\section*{Band-to-band tunnelling through the confined gap of a fin}

I want the probability that a valence electron crosses a direct gap in a uniform electric field, and from it the leakage current of a thin fin. My premises are one conduction band and one valence band with equal band-edge masses and extrema at zero wave vector, independent electrons, no scattering, and a field that is constant in space and time.

I write $q>0$ for the elementary charge and $F>0$ for the magnitude of the field. The field points along $-x$, so an electron has potential energy $-qFx$ and is pushed towards $+x$. The height of the fin lies along $y$ and its width along $z$. A transmission $T$ is a probability, not an amplitude.

\subsection*{Problem 1. The dispersion inside the gap}

Two bands separated by a gap $E_g$ are coupled linearly in the wave number $k$ along $x$:
\begin{equation}
H=\frac{E_g}{2}\,(1+\sigma_z)+\hbar v k\,\sigma_x .
\label{eq:H}
\end{equation}
Here $\sigma_x$ and $\sigma_z$ are Pauli matrices, $v>0$ is a constant velocity, and the energy $E$ is measured from the valence-band edge. Find the band-edge mass $m$ and the decay constant $\kappa$ of a state with $0<E<E_g$.

\paragraph{Solution.}
The condition $\det(H-E)=0$ gives
\begin{equation}
E\,(E-E_g)=\hbar^2v^2k^2 ,
\qquad
E_\pm=\frac{E_g}{2}\pm\sqrt{\frac{E_g^2}{4}+\hbar^2v^2k^2}.
\label{eq:bands}
\end{equation}
To second order in $k$ the branches are $E_+=E_g+\hbar^2v^2k^2/E_g$ and $E_-=-\hbar^2v^2k^2/E_g$. Comparing with $\hbar^2k^2/2m$, I find the same mass for electrons and holes,
\begin{equation}
m=\frac{E_g}{2v^2}.
\label{eq:mass}
\end{equation}
Inside the gap $E(E-E_g)$ is negative, so I put $k=i\kappa$ with $\kappa>0$. Eliminating $v$ with \eqref{eq:mass} yields the Franz dispersion
\begin{equation}
\frac{\hbar^2\kappa^2}{2m}=E\left(1-\frac{E}{E_g}\right).
\label{eq:franz}
\end{equation}
The decay constant vanishes at both band edges and peaks at midgap, where it equals $\kappa_m=E_g/(2\hbar v)$.

\subsection*{Problem 2. The gap and mass of a thin body}

Including spin, and with energies measured from midgap, I take the three-dimensional form of the model to be
\begin{equation}
H_3=\frac{E_b}{2}\,\beta+\hbar v\,(k_x\alpha_x+k_y\alpha_y+k_z\alpha_z).
\end{equation}
The four Hermitian $4\times4$ matrices $\beta,\alpha_x,\alpha_y,\alpha_z$ square to one and anticommute in pairs. The unconfined gap is $E_b$ and the unconfined mass is $m_b=E_b/(2v^2)$. I model confinement by fixing $k_z$ at a value $k_c$ that is independent of $k_x$ and $k_y$, with $v$ unchanged. Reduce the motion along $x$ to Problem 1 and find the gap and mass that enter.

\paragraph{Solution.}
I split the Hamiltonian as $H_3=\hbar vk_x\alpha_x+M$. The cross terms in $M^2$ cancel by anticommutation, so $M^2=(E_\perp/2)^2$ with
\begin{equation}
E_\perp^2=E_g^2+4\hbar^2v^2k_y^2 ,
\qquad
E_g^2=E_b^2+4\hbar^2v^2k_c^2 .
\label{eq:gap}
\end{equation}
Because $\alpha_x$ anticommutes with $M$, it maps an eigenvector $w$ of eigenvalue $+E_\perp/2$ onto one of eigenvalue $-E_\perp/2$. Each eigenspace is therefore two-dimensional. In the basis $(w,\alpha_xw)$ the matrix $M$ acts as $(E_\perp/2)\sigma_z$ and $\alpha_x$ acts as $\sigma_x$. Two orthonormal choices of $w$ give two identical blocks, each equal to \eqref{eq:H} with gap $E_\perp$, up to a shift of the energy zero. This basis does not depend on $k_x$, so the potential $-qFx$ does not mix the blocks.

At $k_y=0$ the gap is the confined gap $E_g$ of \eqref{eq:gap}. Since $v$ is unchanged, \eqref{eq:mass} gives the subband-edge mass
\begin{equation}
m=m_b\,\frac{E_g}{E_b}.
\label{eq:mconf}
\end{equation}
Confinement raises the gap and the mass by the same factor. From here on $E_g$ and $m$ denote these confined values.

\subsection*{Problem 3. The WKB exponent}

Add the potential $-qFx$ to \eqref{eq:H}. Find the WKB transmission from the valence band to the conduction band at $k_y=0$, and state the condition under which $\kappa$ varies slowly.

\paragraph{Solution.}
The total energy is conserved, and I put $x=0$ where it meets the valence-band edge. That edge falls as $-qFx$, so the energy above the local edge is $E(x)=qFx$. The electron propagates in the valence band for $x<0$ and in the conduction band for $x>d$, where
\begin{equation}
d=\frac{E_g}{qF}.
\end{equation}
Between these turning points I write the wave function as a spinor times $\exp(-\int\kappa\,dx)$ and replace $k$ by $-i\,d/dx$. The leading WKB order drops the derivative of the spinor. What remains is the algebraic problem with $k=i\kappa$, so $\kappa$ follows from \eqref{eq:franz} at the local $E(x)$. Squaring the amplitude ratio across the gap gives $T=e^{-S}$, and with $dx=dE/(qF)$,
\begin{equation}
S=2\int_0^d\kappa\,dx
=\frac{2}{\hbar qF}\sqrt{\frac{2m}{E_g}}\int_0^{E_g}\sqrt{E\,(E_g-E)}\;dE .
\end{equation}
The substitution $E=\tfrac12E_g(1-\cos\theta)$ turns the last integral into
\begin{equation}
\frac{E_g^2}{4}\int_0^\pi\sin^2\theta\,d\theta=\frac{\pi E_g^2}{8}.
\end{equation}
Collecting the factors, I obtain
\begin{equation}
\boxed{\;T=\exp\left[-\frac{\pi\sqrt{m}\,E_g^{3/2}}{2\sqrt2\,\hbar qF}\right].\;}
\label{eq:T}
\end{equation}
Here $m$ is the mass of each band. In terms of the reduced mass $m_r=m/2$ the exponent reads $\pi\sqrt{m_r}\,E_g^{3/2}/(2\hbar qF)$. Eliminating the mass with \eqref{eq:mass} gives
\begin{equation}
S=\frac{\pi E_g^2}{4\hbar vqF}=\frac{F_0}{F},
\qquad
F_0=\frac{\pi E_g^2}{4\hbar vq}.
\label{eq:S}
\end{equation}
Confinement at fixed $v$ thus raises the exponent as $E_g^2$: the power $3/2$ is explicit in \eqref{eq:T}, and the remaining $1/2$ comes from the mass.

For the condition of slow variation I set $u=2x/d-1$. Then $\kappa=\kappa_m\sqrt{1-u^2}$ and $S=\pi\kappa_md/2$, so
\begin{equation}
\frac{1}{\kappa^2}\left|\frac{d\kappa}{dx}\right|
=\frac{\pi}{S}\,\frac{|u|}{(1-u^2)^{3/2}} .
\end{equation}
WKB requires this ratio to be small. For $S\gg1$ it is small except near the turning points $u=\pm1$, in regions whose share of $d$ shrinks as $S$ grows.

\subsection*{Problem 4. The prefactor}

The leading WKB order fixes the exponent but leaves a possible prefactor open. Determine it for a uniform field of unlimited extent by following the electron in time.

\paragraph{Solution.}
Writing the wave function as $e^{iqFxt/\hbar}\phi$ removes the potential and replaces $k$ by $k+qFt/\hbar$ in the equation for $\phi$. I choose the origin of time so that this combination vanishes at $t=0$, and I drop the constant $E_g/2$. Then
\begin{equation}
H(t)=vqFt\,\sigma_x+\frac{E_g}{2}\,\sigma_z .
\end{equation}
In the eigenbasis of $\sigma_x$ this describes two levels $\pm vqFt$, whose separation changes at the constant rate $2vqF$, with a constant coupling $E_g/2$. For such a linear sweep from $t=-\infty$ to $t=+\infty$, the Landau--Zener formula gives the probability of remaining in the same eigenstate of $\sigma_x$:
\begin{equation}
P=\exp\left[-\frac{2\pi\,(E_g/2)^2}{\hbar\,(2vqF)}\right]
=\exp\left[-\frac{\pi E_g^2}{4\hbar vqF}\right].
\end{equation}
The level $+vqFt$ is the lower one at early times and the upper one at late times. Remaining in it therefore means passing from the valence band to the conduction band, so $P$ is the transmission. It coincides with $e^{-S}$ from \eqref{eq:S}, and the prefactor is one.

\subsection*{Problem 5. The current of a tall fin}

Let the fin have a height $L_y$ large enough for $k_y$ to be treated as continuous, and count one pair of subbands. Within an energy window $\Delta E$, take the valence states on the left as full and the conduction states on the right as empty; outside it, take the two occupations as equal. Assign the uniform-field transmission to every state in the window. Find the current per unit height, $j=I/L_y$, and the field at which it reaches a prescribed value $j_*$.

\paragraph{Solution.}
The field conserves $k_y$, so each $k_y$ is a separate channel with gap $E_\perp$. Putting \eqref{eq:gap} into \eqref{eq:S} gives
\begin{equation}
T(k_y)=e^{-S}\exp\left(-\frac{\pi\hbar v\,k_y^2}{qF}\right).
\end{equation}
The Gaussian factor integrates to $\sqrt{qF/(\hbar v)}$. For coherent transport the Landauer formula assigns to each channel a current of magnitude $qT\Delta E/(2\pi\hbar)$. With the two blocks of Problem 2 and $dk_y/(2\pi)$ channels per unit height in each,
\begin{equation}
j=\frac{q\,\Delta E}{\pi\hbar}\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\,T(k_y)
=\frac{q\,\Delta E}{2\pi^2\hbar}\sqrt{\frac{qF}{\hbar v}}\;e^{-F_0/F}.
\label{eq:j}
\end{equation}
In terms of $S$ this is
\begin{equation}
j=j_0\,\frac{e^{-S}}{\sqrt S},
\qquad
j_0=\frac{q\,\Delta E}{2\pi^2\hbar}\sqrt{\frac{qF_0}{\hbar v}} .
\end{equation}
At fixed $\Delta E$ the current rises monotonically with $F$, so $j=j_*$ has a single solution. Squaring and rearranging gives $2S\,e^{2S}=2(j_0/j_*)^2$. With $W$ the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$, the field is
\begin{equation}
F_*=\frac{2F_0}{W\!\left(2j_0^2/j_*^2\right)} .
\label{eq:Fstar}
\end{equation}

\subsection*{Problem 6. A model InGaAs fin}

An InGaAs fin has a confined gap $E_g=0.9$~eV. I describe it by the model above with an assumed unconfined gap $E_b=0.75$~eV, an assumed unconfined mass $m_b=0.04\,m_e$, where $m_e$ is the free-electron mass, and an assumed window $\Delta E=0.1$~eV. The results belong to this model fin, not to the material.

Find the transmission and current at 0.5, 0.75 and 1~MV/cm. At the highest of these fields, separate the effects of the gap and the mass. Then find the field that keeps the current below $j_*=1$~nA/$\mu$m.

\paragraph{Solution.}
The assumed parameters give $v=\sqrt{E_b/(2m_b)}=1.28$~nm/fs. By \eqref{eq:gap} the confined gap corresponds to $k_c=0.294$~nm$^{-1}$, and by \eqref{eq:mconf} the subband mass is $m=0.0480\,m_e$. The midgap decay constant is $\kappa_m=0.532$~nm$^{-1}$, and the characteristic field is $F_0=7.53$~MV/cm. Equations \eqref{eq:T} and \eqref{eq:j} then give the following values, with $T$ taken at $k_y=0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$F$ (MV/cm) & $d$ (nm) & $S$ & $\log_{10}T$ & $j$ (nA/$\mu$m)\\
\hline
0.5 & 18 & 15.1 & $-6.54$ & 0.0870\\
0.75 & 12 & 10.0 & $-4.36$ & 16.1\\
1 & 9 & 7.53 & $-3.27$ & 228\\
\hline
\end{tabular}
\end{center}

At 1~MV/cm the unconfined pair $(E_b,m_b)$ gives the exponent 5.23. Raising the gap to $E_g$ while keeping $m_b$ brings it to 6.87, and raising the mass to $m$ brings it to 7.53. Confinement therefore lowers the transmission by a factor of 9.97, of which a factor 5.18 comes from the explicit gap in \eqref{eq:T} and a factor 1.93 from the heavier subband mass.

Finally, the current scale is $j_0=1.16$~mA/$\mu$m, and \eqref{eq:Fstar} gives $F_*=0.593$~MV/cm. There the exponent is $S=12.7$ and the tunnelling length is $d=15.2$~nm. The model fin carries less than 1~nA per $\mu$m of height when the uniform field is below $F_*$, that is, when the band edges need more than 15.2~nm to fall by the confined gap of 0.9~eV.

The plot below shows the current \eqref{eq:j} against the field for the confined pair $(E_g,m)$ and for the unconfined pair $(E_b,m_b)$, both with $v=1.28$~nm/fs and $\Delta E=0.1$~eV. The confined curve crosses $j_*$ at $F_*$, whereas the unconfined one reaches it at a lower field. Because the exponent scales as $1/F$, confinement suppresses the current more strongly in weak fields: by a factor of 99.5 at 0.5~MV/cm, against 9.97 at 1~MV/cm.

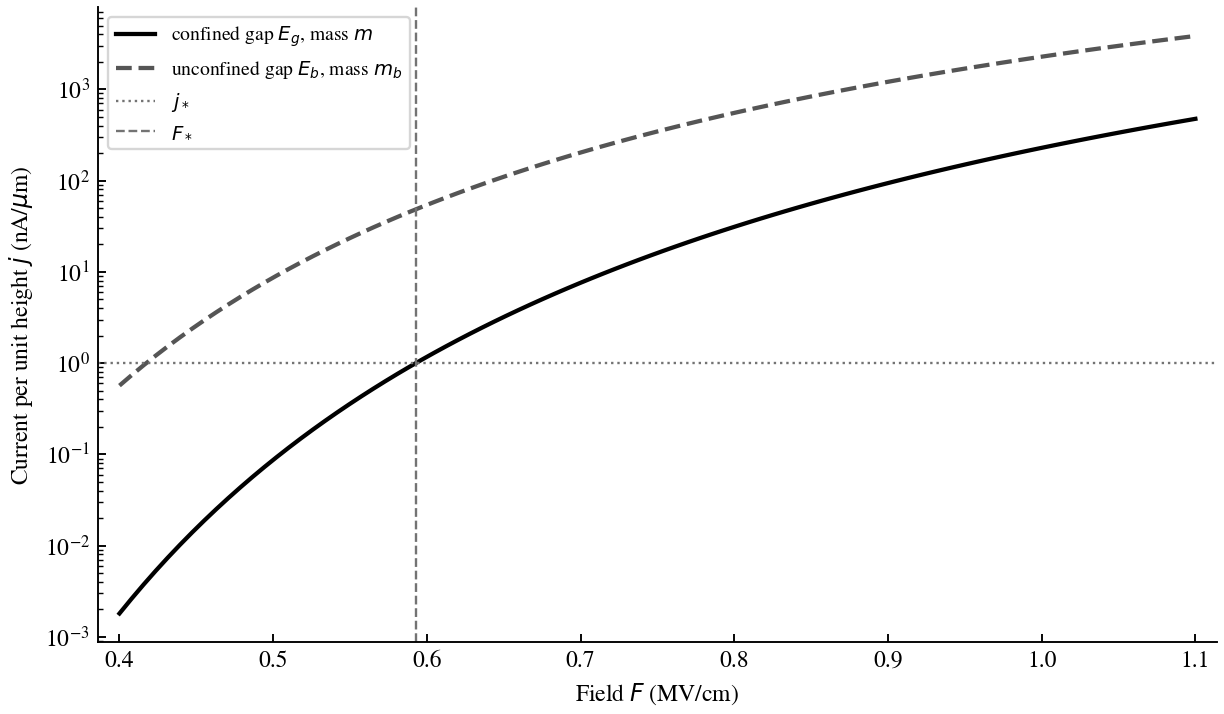

